# Where does the instanton formula for the tunnel splitting of a proton double well come from?

I model a proton in a hydrogen bond by the quartic double well

$$V(x)=V_0\left(\frac{x^2}{a^2}-1\right)^2 ,$$

with minima at $x=\pm a$ and a barrier of height $V_0$. I expect the splitting of the ground level to contain a factor $e^{-S_0/\hbar}$, but how does one get the prefactor? How does the result depend on the mass, and what changes if the two wells are inequivalent? I would like to see numbers for a model of the benzoic acid dimer in its crystal.

## Answer

The prefactor comes from the fluctuations about the tunnelling path, and for this potential their determinant can be found in closed form.

### Premises and conventions

- A single coordinate $x$ of constant mass $m$ moves under $H=p^2/2m+V(x)$, uncoupled from other motions.
- The parameters $V_0$ and $a$ do not depend on $m$.
- The tunnelling action $S_0$, computed below, satisfies $\sigma\equiv S_0/\hbar\gg1$. We work to leading order in $1/\sigma$, so path integrals are evaluated to Gaussian order about their stationary paths.
- The splitting $\Delta=E_1-E_0$ is the full distance between the lowest even level $E_0$ and the lowest odd level $E_1$.

The curvature at either minimum is $V''(\pm a)=8V_0/a^2$, so the frequency of small oscillations is given by

$$\omega^2=\frac{8V_0}{ma^2}. \tag{1}$$

### 1. Energies from a path integral

For an imaginary-time interval of length $T$, the Feynman–Kac formula gives

$$G_\pm=\langle a|e^{-HT/\hbar}|\pm a\rangle=\int\mathcal Dx\;e^{-S[x]/\hbar},\qquad S[x]=\int_{-T/2}^{T/2}\left[\frac m2\dot x^2+V(x)\right]d\tau ,$$

where the paths run from $\pm a$ to $a$. Insert the real eigenfunctions $\psi_n$ of $H$. Since $V$ is even, they have definite parity. The odd ones cancel in $G_++G_-$ and the even ones cancel in $G_+-G_-$. For $\omega T\gg1$ the lowest state of each parity dominates:

$$G_++G_-\simeq2\psi_0(a)^2e^{-E_0T/\hbar},\qquad G_+-G_-\simeq2\psi_1(a)^2e^{-E_1T/\hbar}. \tag{2}$$

Both energies can therefore be read from the decay of these two combinations with $T$.

The simplest stationary path rests at $x=a$. To Gaussian order it contributes the propagator of a harmonic oscillator,

$$G_{\rm h}=\sqrt{\frac{m\omega}{2\pi\hbar\sinh\omega T}}\simeq\sqrt{\frac{m\omega}{\pi\hbar}}\;e^{-\omega T/2}. \tag{3}$$

### 2. The instanton and its action

Stationary paths obey $m\ddot x=V'(x)$, which conserves $\frac m2\dot x^2-V$. A path that leaves $-a$ in the remote past and reaches $a$ in the remote future has this constant equal to zero. With (1),

$$\dot x=\sqrt{\frac{2V}{m}}=\frac{\omega a}{2}\left(1-\frac{x^2}{a^2}\right).$$

Separating variables gives the instanton,

$$\bar x(\tau)=a\tanh\frac{\omega(\tau-\tau_0)}{2}.$$

It crosses the barrier in a time of order $1/\omega$ around an arbitrary centre $\tau_0$. Its kinetic and potential terms are equal, so its action is

$$S_0=\int m\dot{\bar x}^2d\tau=\frac{m\omega a}{2}\int_{-a}^{a}\left(1-\frac{x^2}{a^2}\right)dx=\frac23m\omega a^2=\frac{16V_0}{3\omega}. \tag{4}$$

The reversed path, the anti-instanton, has the same action. Since $\sigma=16V_0/3\hbar\omega$, the premise $\sigma\gg1$ is a condition on the barrier height in units of the vibrational quantum.

### 3. Fluctuations and the zero mode

Write $x=\bar x+\eta$. The term linear in $\eta$ vanishes because $\bar x$ is stationary, and to second order

$$S=S_0+\frac m2\int\eta\,M\eta\;d\tau,\qquad M=-\frac{d^2}{d\tau^2}+\frac{V''(\bar x)}{m}.$$

From $V''=\frac12m\omega^2(3x^2/a^2-1)$, and with $u=\omega(\tau-\tau_0)/2$,

$$M=\frac{\omega^2}{4}\left[-\frac{d^2}{du^2}+4-6\,\mathrm{sech}^2u\right].$$

The corresponding operator for the resting path is $M_0=-d^2/d\tau^2+\omega^2$.

Expand $\eta=\sum_nc_n\eta_n$ in orthonormal eigenfunctions of $M$, and take the measure $\prod_n\sqrt{m/2\pi\hbar}\;dc_n$. Its overall normalisation cancels when we divide by $G_{\rm h}$. A mode with eigenvalue $\lambda_n>0$ contributes

$$\sqrt{\frac{m}{2\pi\hbar}}\int_{-\infty}^{\infty}e^{-m\lambda_nc_n^2/2\hbar}\,dc_n=\lambda_n^{-1/2}.$$

One mode needs separate treatment. Differentiating the equation of motion gives $M\dot{\bar x}=0$, so $\dot{\bar x}\propto\mathrm{sech}^2u$ has eigenvalue zero in the limit $T\to\infty$. It has no node, so by Sturm's oscillation theorem all other eigenvalues are positive.

By (4), the normalised zero mode is $\eta_0=\sqrt{m/S_0}\;\dot{\bar x}$. Moving the centre by $d\tau_0$ changes the path by $-\dot{\bar x}\,d\tau_0$, which corresponds to $|dc_0|=\sqrt{S_0/m}\;d\tau_0$. The integral over $c_0$ thus becomes an integral over the centre, with weight $\sqrt{S_0/2\pi\hbar}\;d\tau_0$.

One instanton therefore contributes $G_{\rm h}KT$, with

$$K=\sqrt{\frac{S_0}{2\pi\hbar}}\left(\frac{\det M_0}{\det'M}\right)^{1/2}e^{-S_0/\hbar}, \tag{5}$$

where the prime means that the zero eigenvalue is omitted.

### 4. The determinant

The Gelfand–Yaglom theorem applies to two operators of the form $-d^2/d\tau^2+W(\tau)$ whose eigenfunctions vanish at both ends of an interval. For each operator, find the function that it annihilates and that starts at the left end with value 0 and slope 1. The ratio of the determinants equals the ratio of these two functions at the right end.

Apply this to $M+\lambda$ and $M_0+\lambda$, where a shift $\lambda>0$ lifts the zero mode. With $\kappa=2\sqrt{1+\lambda/\omega^2}$, the equation for $M+\lambda$ is

$$\frac{d^2y}{du^2}=\left(\kappa^2-6\,\mathrm{sech}^2u\right)y .$$

Substitution, using $d\tanh u/du=1-\tanh^2u$, shows that it is solved by

$$y(u)=e^{\kappa u}\left(3\tanh^2u-3\kappa\tanh u+\kappa^2-1\right).$$

The bracket tends to $(\kappa+1)(\kappa+2)$ as $u\to-\infty$ and to $(\kappa-1)(\kappa-2)$ as $u\to+\infty$.

Far to the left of the instanton the two operators coincide. On a long interval both Gelfand–Yaglom solutions therefore become the same multiple of $e^{\kappa u}$ before they reach it. The solution for $M_0+\lambda$ keeps its amplitude, while that for $M+\lambda$ follows $y(u)$. Hence, for $T\to\infty$,

$$\frac{\det(M+\lambda)}{\det(M_0+\lambda)}=\frac{(\kappa-1)(\kappa-2)}{(\kappa+1)(\kappa+2)}.$$

As $\lambda\to0$ we have $\kappa-2\simeq\lambda/\omega^2$, and the right side tends to $\lambda/12\omega^2$. On the left, the lifted zero mode supplies the factor $\lambda$. Dividing it out gives

$$\frac{\det'M}{\det M_0}=\frac{1}{12\omega^2},$$

and (5) becomes

$$K=\omega\sqrt{\frac{6\sigma}{\pi}}\;e^{-\sigma}. \tag{6}$$

### 5. Summing over crossings

A path can cross the barrier $n$ times, with instantons and anti-instantons alternating. When the crossings are many times $1/\omega$ apart, their actions add. Their determinant ratios multiply, because between crossings the fluctuation operator is $M_0$ in either well. The integral over $n$ ordered centres gives $T^n/n!$, so these paths contribute $G_{\rm h}(KT)^n/n!$.

In this series the mean time between crossings is $1/K$. By (6), $K/\omega\to0$ as $\sigma\to\infty$, so the wide separation follows from the premise $\sigma\gg1$.

Paths that return to their starting well have even $n$, and paths that change wells have odd $n$. Thus

$$G_+=G_{\rm h}\cosh KT,\qquad G_-=G_{\rm h}\sinh KT,\qquad G_+\pm G_-=G_{\rm h}\,e^{\pm KT}.$$

Comparison with (2) and (3) gives $E_0=\frac12\hbar\omega-\hbar K$ and $E_1=\frac12\hbar\omega+\hbar K$. The splitting is $2\hbar K$:

$$\boxed{\;\Delta=2\hbar\omega\sqrt{\frac{6S_0}{\pi\hbar}}\;e^{-S_0/\hbar},\qquad S_0=\frac{16V_0}{3\omega}\;} \tag{7}$$

### 6. Dependence on the mass

At fixed $V_0$ and $a$, equations (1) and (4) give $\omega\propto m^{-1/2}$ and $S_0=\frac43a\sqrt{2mV_0}\propto m^{1/2}$. The prefactor in (7) is proportional to $\omega\sqrt{S_0}$ and so to $m^{-1/4}$. Multiplying the mass by $r$ therefore gives

$$\ln\frac{\Delta(rm)}{\Delta(m)}=-\sigma(m)\left(\sqrt r-1\right)-\frac14\ln r. \tag{8}$$

The leading term of the logarithm of the splitting falls linearly with $\sqrt m$, and the prefactor adds a term logarithmic in $m$.

### 7. Inequivalent wells

Add a bias $fx$ with $f>0$. Choose the signs of the two lowest states $|0\rangle$ and $|1\rangle$ so that $x_{01}=\langle0|x|1\rangle>0$. The states localised on the right and on the left are then

$$|R\rangle=\frac{|0\rangle+|1\rangle}{\sqrt2},\qquad|L\rangle=\frac{|0\rangle-|1\rangle}{\sqrt2}.$$

The unbiased Hamiltonian gives them equal mean energies and couples them by $\langle R|H|L\rangle=-\Delta/2$. Parity makes $\langle0|x|0\rangle=\langle1|x|1\rangle=0$, so the bias shifts them by $\pm fx_{01}$ and adds no coupling. Define the asymmetry $\varepsilon=2fx_{01}$ as the energy difference of the two localised states.

Take as a further premise $\varepsilon,\Delta\ll\hbar\omega$. The higher levels lie about $\hbar\omega$ away, so first-order perturbation theory for nearly degenerate levels applies within the pair. In the basis $(R,L)$, with energies measured from their mean,

$$H_2=\frac12\begin{pmatrix}\varepsilon&-\Delta\\-\Delta&-\varepsilon\end{pmatrix}.$$

This matrix is traceless, and its square is $\frac14(\varepsilon^2+\Delta^2)$ times the unit matrix. Its eigenvalues are therefore $\pm\Omega/2$, with the level spacing

$$\Omega=\sqrt{\varepsilon^2+\Delta^2}. \tag{9}$$

The projector on the lower state is $\frac12(1-2H_2/\Omega)$. Its $RR$ element is the probability of finding the ground state in the upper well:

$$P_R=\frac12\left(1-\frac{\varepsilon}{\Omega}\right). \tag{10}$$

### 8. A model of the benzoic acid dimer in its crystal

Represent the dimer by two O–H···O bridges in a rigid frame, and assume that both hydrogens move in step, each displaced by $x$ from the middle of its bridge. Their kinetic energies add, so $m$ is twice the atomic mass, which is 1.008 amu for H and 2.014 amu for D.

Assume a barrier $V_0$ of 0.5 eV for the joint motion and a half-distance $a$ of 0.3 Å. Represent the crystal surroundings by an assumed asymmetry $\varepsilon$ of 2 meV, the same for both isotopes. The results below belong to this model and are not measured properties of benzoic acid.

| Quantity | Equation | Two H | Two D |
|---|---|---|---|
| $\hbar\omega$ (meV) | (1) | 304 | 215 |
| $\sigma=S_0/\hbar$ | (4) | 8.78 | 12.4 |
| $\Delta$ (meV) | (7) | 0.381 | 0.00847 |
| $\Omega$ (meV) | (9) | 2.036 | 2.000 |
| $P_R$ | (10) | 0.0088 | 4.5 × 10⁻⁶ |

For both isotopes $\sigma$ exceeds 8, and $\varepsilon$ and $\Delta$ are below $\hbar\omega/50$. As a check on the leading-order result (7), diagonalising the unbiased $H$ on a grid of 41 points spaced by $a/10$ gives splittings of 0.88 (two H) and 0.92 (two D) times the tabulated $\Delta$. The ratio is closer to 1 for the larger $\sigma$.

By (8), deuteration divides the tunnel splitting by 45. The assumed asymmetry exceeds $\Delta$ for both isotopes, and the level spacing $\Omega$ falls by just 1.8 percent. The isotope effect appears instead in the localisation of the ground state, whose weight in the upper well drops from 0.0088 to 4.5 × 10⁻⁶.

How light would the tunnelling particles have to be for the level spacing to follow the tunnel splitting? The plot shows $\Delta$ from (8) and $\Omega$ from (9) against the mass ratio $r$ relative to two H, at fixed $V_0$ = 0.5 eV, $a$ = 0.3 Å and $\varepsilon$ = 2 meV. The curves approach each other only for masses well below that of two H, where $\Delta$ exceeds $\varepsilon$; both isotopes lie on the plateau $\Omega\simeq\varepsilon$, while $\Delta$ keeps falling steeply.

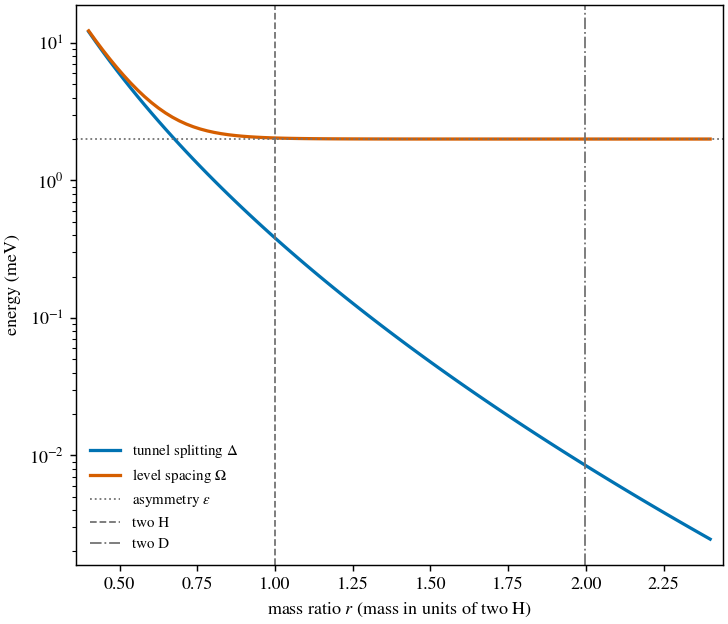

